# The Dirac identity: $\mathbf S^2$ as a sum of transpositions

## Conventions and result

Take $N\ge 2$ electrons. Each has a two-dimensional spin space with the orthonormal basis $\alpha$ (spin projection $+1/2$) and $\beta$ (spin projection $-1/2$). The $N$-electron spin space is the tensor product of these spaces and has dimension $2^N$. In a product such as $\alpha\beta\alpha$, the position in the string is the label of the electron.

Spins are measured in units of $\hbar$. The spin of electron $i$ is $\mathbf s_i=\boldsymbol\sigma_i/2$, where the Pauli matrices

$$\sigma^x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad \sigma^y=\begin{pmatrix}0&-\mathrm i\\ \mathrm i&0\end{pmatrix},\qquad \sigma^z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}$$

act on factor $i$ of the product. The total spin is $\mathbf S=\sum_i\mathbf s_i$, and its ladder operators are $S_\pm=S_x\pm\mathrm iS_y$. We write $\mathbf S^2$ for the operator and $S$ for the quantum number. A **spin eigenfunction** is a nonzero vector $\chi$ with

$$\mathbf S^2\chi=S(S+1)\chi,\qquad S_z\chi=M\chi .$$

The **transposition** $P_{ij}$ exchanges the spin states of electrons $i$ and $j$ and leaves their spatial coordinates alone. For example, $P_{12}\,\alpha\beta\alpha=\beta\alpha\alpha$. It is Hermitian and satisfies $P_{ij}^2=1$. The $N(N-1)/2$ transpositions form one conjugacy class of the symmetric group, and their sum is the **class sum**

$$T=\sum_{i<j}P_{ij}.$$

The Dirac identity states that, on the whole spin space,

$$\mathbf S^2=-\frac{N(N-4)}{4}+\sum_{i<j}P_{ij}. \tag{1}$$

On every spin eigenfunction the class sum therefore has the eigenvalue

$$t(N,S)=S(S+1)+\frac{N(N-4)}{4}. \tag{2}$$

Route A proves (1) by operator algebra and deduces (2). Route B proves (2) by counting and deduces (1).

## Route A: expansion in Pauli matrices

### A1. An operator basis for two spins

Let $\sigma^0$ be the $2\times2$ unit matrix, and let Greek indices run over $0,x,y,z$. The three Pauli matrices are traceless, each squares to $\sigma^0$, and the product of two different ones is $\pm\mathrm i$ times the third. With tr the trace over one spin, it follows that

$$\operatorname{tr}(\sigma^\mu\sigma^\nu)=2\delta_{\mu\nu}. \tag{3}$$

Write Tr for the trace over two spins. The trace of a tensor product is the product of the traces, so

$$\operatorname{Tr}\big[(\sigma^\mu\otimes\sigma^\nu)(\sigma^\kappa\otimes\sigma^\lambda)\big]=4\,\delta_{\mu\kappa}\delta_{\nu\lambda}.$$

The sixteen Hermitian operators $\sigma^\mu\otimes\sigma^\nu$ are thus mutually orthogonal, and hence linearly independent. The operators on the four-dimensional space of two spins form a space of dimension sixteen, so these products are a basis of it. In particular, the transposition has the expansion

$$P_{12}=\sum_{\mu,\nu}p_{\mu\nu}\,\sigma^\mu\otimes\sigma^\nu,\qquad p_{\mu\nu}=\frac14\operatorname{Tr}\big[P_{12}\,(\sigma^\mu\otimes\sigma^\nu)\big]. \tag{4}$$

### A2. The coefficients of the transposition

Let $X$ and $Y$ be any two $2\times2$ matrices, and let $m$ and $n$ run over $\alpha,\beta$. Acting to the left, the transposition turns $\langle mn|$ into $\langle nm|$. Therefore

$$\operatorname{Tr}\big[P_{12}(X\otimes Y)\big]=\sum_{m,n}\langle nm|X\otimes Y|mn\rangle=\sum_{m,n}X_{nm}Y_{mn}=\operatorname{tr}(XY).$$

Choose $X=\sigma^\mu$ and $Y=\sigma^\nu$. Equations (3) and (4) then give $p_{\mu\nu}=\delta_{\mu\nu}/2$, so four terms survive:

$$P_{12}=\tfrac12\big(1+\sigma^x\otimes\sigma^x+\sigma^y\otimes\sigma^y+\sigma^z\otimes\sigma^z\big).$$

The same calculation holds for any pair $i\ne j$ among $N$ electrons, because both sides act as the identity on the remaining factors. Inserting $\boldsymbol\sigma_i=2\mathbf s_i$ gives the **pair identity**

$$P_{ij}=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j. \tag{5}$$

### A3. The sum over pairs

Spin operators of different electrons act on different factors and commute. The square of the total spin is therefore

$$\mathbf S^2=\sum_i\mathbf s_i^2+2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j .$$

Each of the three components of $\mathbf s_i$ squares to $1/4$, so $\mathbf s_i^2=3/4$ and the first sum is $3N/4$. By (5), each term $2\,\mathbf s_i\cdot\mathbf s_j$ equals $P_{ij}-1/2$, and there are $N(N-1)/2$ such terms. Hence

$$\mathbf S^2=\frac{3N}{4}-\frac{N(N-1)}{4}+T=-\frac{N(N-4)}{4}+T,$$

which is (1). Apply this to a spin eigenfunction and solve for $T\chi$:

$$T\chi=\Big[S(S+1)+\frac{N(N-4)}{4}\Big]\chi .$$

This is (2).

### A4. The two electrons of Li⁺

For $N=2$ the constant in (1) is $+1$. In the ordered basis $\alpha\alpha,\alpha\beta,\beta\alpha,\beta\beta$,

$$\mathbf S^2=1+P_{12}=\begin{pmatrix}2&0&0&0\\0&1&1&0\\0&1&1&0\\0&0&0&2\end{pmatrix}.$$

The three symmetric functions

$$\alpha\alpha,\qquad \frac{\alpha\beta+\beta\alpha}{\sqrt2},\qquad \beta\beta \tag{6}$$

have $P_{12}=+1$ and $\mathbf S^2=2$. They form the triplet, $S=1$. The antisymmetric function

$$\frac{\alpha\beta-\beta\alpha}{\sqrt2} \tag{7}$$

has $P_{12}=-1$ and $\mathbf S^2=0$. It is the singlet, $S=0$.

## Route B: counting on highest-weight states

This route starts again from the definition of $P_{ij}$ as an exchange of labels. It uses neither the pair identity (5) nor the expansion of $\mathbf S^2$ in scalar products.

### B1. Reduction to the top of each multiplet

Conjugation by $P_{ij}$ turns $\mathbf s_i$ into $\mathbf s_j$, turns $\mathbf s_j$ into $\mathbf s_i$, and leaves the other spins unchanged. It thus reorders the terms of $\mathbf S=\sum_i\mathbf s_i$ without changing their sum. Every transposition commutes with $\mathbf S$, and so

$$[T,S_z]=0,\qquad [T,S_\pm]=0. \tag{8}$$

We now use the multiplet theorem of angular momentum. A finite-dimensional space that carries three Hermitian operators with the angular-momentum commutation relations is a direct sum of multiplets. A multiplet of spin $S$ has a **highest-weight state** $\chi$ with

$$S_z\chi=S\chi,\qquad S_+\chi=0 .$$

The multiplet is spanned by the $2S+1$ vectors $S_-^{\,n}\chi$ with $n=0,1,\dots,2S$, and $\mathbf S^2$ equals $S(S+1)$ on all of them.

Suppose that $T\chi=t\chi$ for the highest-weight state. Then (8) gives

$$T\,S_-^{\,n}\chi=S_-^{\,n}\,T\chi=t\,S_-^{\,n}\chi ,$$

so the whole multiplet shares the eigenvalue. It is therefore enough to evaluate $T$ on an arbitrary highest-weight state.

### B2. Product states as subsets

Label a product state by the set $A\subseteq\{1,\dots,N\}$ of electrons that have spin $\beta$, and write it as $|A\rangle$. For three electrons, $|\{2\}\rangle=\alpha\beta\alpha$. If $A$ has $k$ elements, the state has $M=(N-k)/2-k/2=N/2-k$.

A highest-weight state has $M=S$. It is therefore a combination of product states with one fixed number of $\beta$ spins:

$$\chi=\sum_{|A|=k}c(A)\,|A\rangle,\qquad k=\frac N2-S. \tag{9}$$

The raising operator of one electron turns $\beta$ into $\alpha$ with coefficient 1 and annihilates $\alpha$. The total raising operator thus removes one element from the set in every possible way:

$$S_+|A\rangle=\sum_{j\in A}|A\setminus\{j\}\rangle .$$

Let $k\ge1$, and let $B$ be a set with $k-1$ elements. The state $|B\rangle$ arises in $S_+\chi$ from each set $B\cup\{j\}$ with $j\notin B$. The product states are linearly independent, so $S_+\chi=0$ is equivalent to

$$\sum_{j\notin B}c(B\cup\{j\})=0\qquad\text{for every }B\text{ with }|B|=k-1. \tag{10}$$

For $k=0$ the state is $\alpha\alpha\cdots\alpha$, which $S_+$ annihilates without further condition.

### B3. The action of the class sum

A transposition is its own inverse. The coefficient of $|A\rangle$ in $P_{ij}\chi$ is therefore $c(A')$, where $A'$ is obtained from $A$ by interchanging the labels $i$ and $j$. For a given $A$, the pairs of electrons fall into three groups.

1. **Both electrons are in $A$.** Both have spin $\beta$, and $A'=A$. There are $k(k-1)/2$ such pairs.
2. **Neither electron is in $A$.** Both have spin $\alpha$, and again $A'=A$. There are $(N-k)(N-k-1)/2$ such pairs.
3. **One electron is in $A$ and the other is not.** Call them $i\in A$ and $j\notin A$. Then $A'=(A\setminus\{i\})\cup\{j\}$. There are $k(N-k)$ such pairs.

Adding the three groups, the coefficient of $|A\rangle$ in $T\chi$ is

$$\langle A|T\chi\rangle=\Big[\frac{k(k-1)}2+\frac{(N-k)(N-k-1)}2\Big]c(A)+\sum_{i\in A}\sum_{j\notin A}c\big((A\setminus\{i\})\cup\{j\}\big). \tag{11}$$

To evaluate the double sum, fix $i\in A$ and take $B=A\setminus\{i\}$ in (10). The electrons outside $B$ are $i$ itself and the electrons outside $A$. The term $j=i$ of (10) is $c(A)$, so the remaining terms satisfy

$$\sum_{j\notin A}c\big((A\setminus\{i\})\cup\{j\}\big)=-c(A).$$

The right-hand side is the same for each of the $k$ choices of $i$. The double sum in (11) is therefore $-k\,c(A)$. This includes the case $k=0$, where the sum is empty.

Every coefficient of $\chi$ is thus multiplied by the same number, and $T\chi=t\chi$ with

$$t=\frac{k(k-1)}2+\frac{(N-k)(N-k-1)}2-k. \tag{12}$$

### B4. From the eigenvalue to the operator identity

By (9), $k=N/2-S$ and $N-k=N/2+S$. The sum of their squares is $N^2/2+2S^2$, and their sum is $N$. Equation (12) becomes

$$t=\frac12\Big(\frac{N^2}{2}+2S^2-N\Big)-\Big(\frac N2-S\Big)=S(S+1)+\frac{N(N-4)}4 .$$

No property of the coefficients beyond (9) and (10) was used, so all multiplets with the same $S$ have the same $t$. By B1 the value holds for every member of these multiplets, and by linearity for every combination of members. This proves (2).

The operator $T-\mathbf S^2-N(N-4)/4$ consequently annihilates every multiplet. The multiplets span the spin space, so this operator is zero, which proves (1).

### B5. The two electrons of Li⁺

For $N=2$ and $k=0$, the highest-weight state is $\alpha\alpha$, with $S=1$. Its one pair belongs to the second group, and (12) gives $t=1$. Lowering it with $S_-$ and normalising produces the other two functions in (6).

For $k=1$ the set $B$ is empty, and (10) reads $c(\{1\})+c(\{2\})=0$. This fixes the function (7) up to a factor. Its one pair belongs to the third group, and (12) gives $t=-1$. Both values agree with A4.

## The spectrum of the class sum

For fixed $N$, the eigenvalue (2) increases strictly with $S\ge0$. The eigenvalue of $T$ therefore determines the total spin, and $T$ and $\mathbf S^2$ have the same eigenspaces.

The plot below shows the eigenvalue (2) against $S$ for $N=2$, $3$ and $4$, with $S$ drawn as a continuous variable and points at the spins that actually occur. The three curves are the same rising parabola $S(S+1)$, shifted by the constant $N(N-4)/4$, which is $-1$, $-3/4$ and $0$, respectively. The highest point on each curve lies at $S=N/2$, where $t$ equals the number of pairs, $N(N-1)/2$.

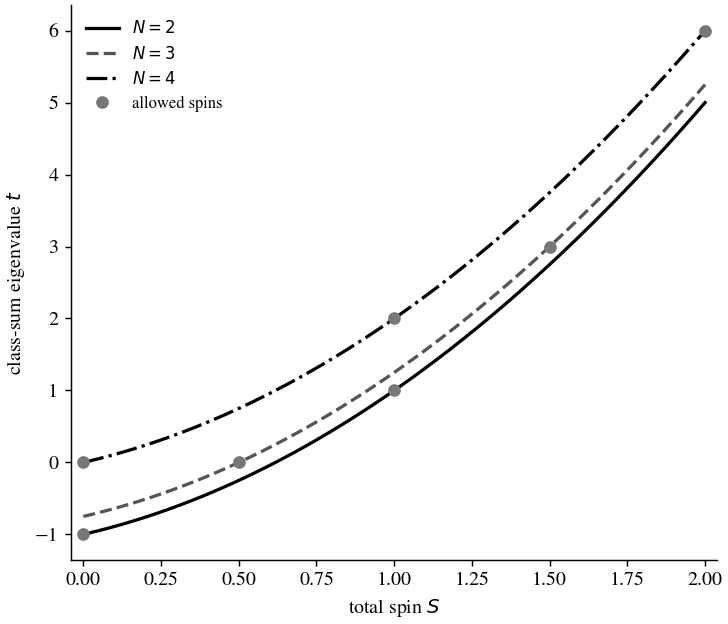

The number $d$ of multiplets of spin $S$ follows from the subsets of B2. The subspace with $M=S$ has dimension $\binom Nk$ and contains one state from each multiplet of spin $S$ or higher. The subspace with $M=S+1$ has dimension $\binom N{k-1}$ and contains one state from each multiplet of spin higher than $S$. With the convention $\binom N{-1}=0$, the difference is

$$d=\binom Nk-\binom N{k-1}.$$

| $N$ | $S$ | $k$ | Eigenvalue $t$ | Multiplets $d$ | States $(2S+1)d$ |
|---|---|---|---|---|---|
| 2 | 0 | 1 | −1 | 1 | 1 |
| 2 | 1 | 0 | 1 | 1 | 3 |
| 3 | 1/2 | 1 | 0 | 2 | 4 |
| 3 | 3/2 | 0 | 3 | 1 | 4 |
| 4 | 0 | 2 | 0 | 2 | 2 |
| 4 | 1 | 1 | 2 | 3 | 9 |
| 4 | 2 | 0 | 6 | 1 | 5 |

## Singlet and triplet energies of Li⁺ 1s2s

### The model

Use atomic units, with lengths in Bohr radii and energies in hartrees, $E_{\mathrm h}$. Assume a fixed point nucleus of charge $Z$ and the spin-independent Hamiltonian

$$H=\sum_{i=1}^2\Big(-\frac12\nabla_i^2-\frac Z{r_i}\Big)+\frac1{r_{12}} .$$

Let $a$ and $b$ be the real, orthonormal hydrogenic 1s and 2s orbitals of charge $Z$. Their energies add to $E_0=-Z^2/2-Z^2/8=-5Z^2/8$. The model is the restriction of $H$ to the antisymmetric states with one electron in $a$ and one in $b$.

Each such state is built from a two-electron spin function $\chi$ as

$$\Phi[\chi]=\frac1{\sqrt2}\big[a(1)b(2)\,\chi-b(1)a(2)\,P_{12}\chi\big]. \tag{13}$$

Exchanging both positions and spins reverses the sign of (13). The map from $\chi$ to $\Phi[\chi]$ preserves scalar products because $a$ and $b$ are orthonormal. Since $P_{12}$ commutes with $\mathbf S$, the state $\Phi[\chi]$ has the spin quantum numbers of $\chi$. For the singlet, $P_{12}=-1$ makes the spatial factor symmetric. For the triplet, $P_{12}=+1$ makes it antisymmetric.

### The Hamiltonian as a spin operator

Define the direct and exchange integrals

$$J=\iint\frac{a(1)^2\,b(2)^2}{r_{12}}\,d^3r_1\,d^3r_2,\qquad K=\iint\frac{a(1)b(1)\,a(2)b(2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

Each of the two orbital products in (13) has the expectation value $E_0+J$. Between the two products, the one-electron terms vanish by orthogonality and the repulsion gives $K$. Using $P_{12}^2=1$, we obtain

$$\langle\Phi[\chi']|H|\Phi[\chi]\rangle=(E_0+J)\langle\chi'|\chi\rangle-K\langle\chi'|P_{12}|\chi\rangle .$$

Within the model, $H$ therefore acts on the spin function as $E_0+J-KP_{12}$. The Dirac identity for $N=2$ turns this into

$$H_{\text{spin}}=E_0+J+K-K\,\mathbf S^2 . \tag{14}$$

The singlet has the energy $E_0+J+K$, and the triplet has $E_0+J-K$.

### The two integrals

With the scaled radius $x=Zr$, the reduced radial functions, normalised to $\int_0^\infty u^2\,dx=1$, are

$$u_a(x)=2x\,e^{-x},\qquad u_b(x)=\frac{x(2-x)}{2\sqrt2}\,e^{-x/2}.$$

For s orbitals, the angular average replaces $1/r_{12}$ by $Z/\max(x,y)$, where $x$ and $y$ are the scaled radii of the two electrons. The integral over the 1s density is

$$\frac1y\int_0^y u_a^2\,dx+\int_y^\infty\frac{u_a^2}{x}\,dx=\frac1y-\Big(1+\frac1y\Big)e^{-2y}.$$

Multiply by $u_b(y)^2$ and integrate, using $\int_0^\infty y^ne^{-\lambda y}\,dy=n!/\lambda^{n+1}$ for $\lambda>0$. The term $1/y$ contributes $1/4$, and

$$J=Z\Big[\frac14-\frac18\int_0^\infty(4y-3y^3+y^4)\,e^{-3y}\,dy\Big]=\frac{17}{81}Z .$$

The exchange integral contains the product $\rho(x)=u_au_b=x^2(2-x)e^{-3x/2}/\sqrt2$, for which

$$\int_0^y\rho\,dx=\frac{\sqrt2}{3}\,y^3e^{-3y/2}.$$

The regions $x<y$ and $x>y$ contribute equally, so

$$K=2Z\int_0^\infty\frac{\rho(y)}{y}\int_0^y\rho(x)\,dx\,dy=\frac{2Z}{3}\int_0^\infty y^4(2-y)\,e^{-3y}\,dy=\frac{16}{729}Z .$$

For Li⁺, $Z$ = 3. The model gives the following values, with total energies measured from the bare nucleus and two free electrons at rest.

| Quantity | In $E_{\mathrm h}$ | In eV |
|---|---|---|
| $E_0$ | -5.6250 | -153.06 |
| $J$ | 0.6296 | 17.13 |
| $K$ | 0.0658 | 1.79 |
| Singlet, $t=-1$ | -4.9295 | -134.14 |
| Triplet, $t=+1$ | -5.0612 | -137.72 |

Since $K$ is positive, the triplet of the model lies below its singlet by twice the exchange integral, which amounts to 3.58 eV. The Hamiltonian $H$ contains no spin operator. The spin dependence of (14) enters through the antisymmetry of (13), which ties the sign of the exchange term to the eigenvalue of $P_{12}$.

## What each route assumes

**Both routes** assume a fixed number of particles, each with spin $1/2$. They take the spin space to be the tensor product, the total spin to be the sum of the individual spins, and $P_{ij}$ to act on the spin factors. Neither uses a Hamiltonian, a choice of orbitals or the antisymmetry of the total wave function. Equations (1) and (2) thus hold for distinguishable spins $1/2$ as well.

**Route A** assumes the multiplication rules of the Pauli matrices and the commutation of operators on different factors. Spin $1/2$ enters twice: the four matrices $\sigma^\mu$ span the operators on one spin, and $\mathbf s_i^2=3/4$. The proof of (1) needs no eigenvectors and no decomposition into multiplets. The form $S(S+1)$ of the eigenvalue enters in the last step, from (1) to (2). The pair identity (5) is an intermediate result.

**Route B** assumes the multiplet theorem. It uses the theorem to reduce the problem to highest-weight states, and again to pass from eigenvalues to an operator identity. Spin $1/2$ enters through the labelling of product states by subsets, which requires two states per particle, and through the action of $S_+$ that leads to (10). No operator basis and no trace is needed. Here the pair identity is a consequence: for $N=2$, equation (1) and $\mathbf S^2=3/2+2\,\mathbf s_1\cdot\mathbf s_2$ together give (5).

**The premise of spin $1/2$ cannot be dropped.** For two particles of spin $s\ge1$, the addition rule for angular momenta gives $S=0,1,\dots,2s$, so $\mathbf S^2$ has at least three distinct eigenvalues. Because $P_{12}^2=1$, a constant plus a multiple of $P_{12}$ has at most two. The two operators cannot be equal.

**The Li⁺ energies** rest on further premises. Equation (14) requires antisymmetry, a spin-independent Hamiltonian and the restriction to one configuration of two orthonormal orbitals. The tabulated values require in addition the hydrogenic orbitals of charge $Z$. The class-sum eigenvalues, $-1$ for the singlet and $+1$ for the triplet, follow from (2) without any of these premises.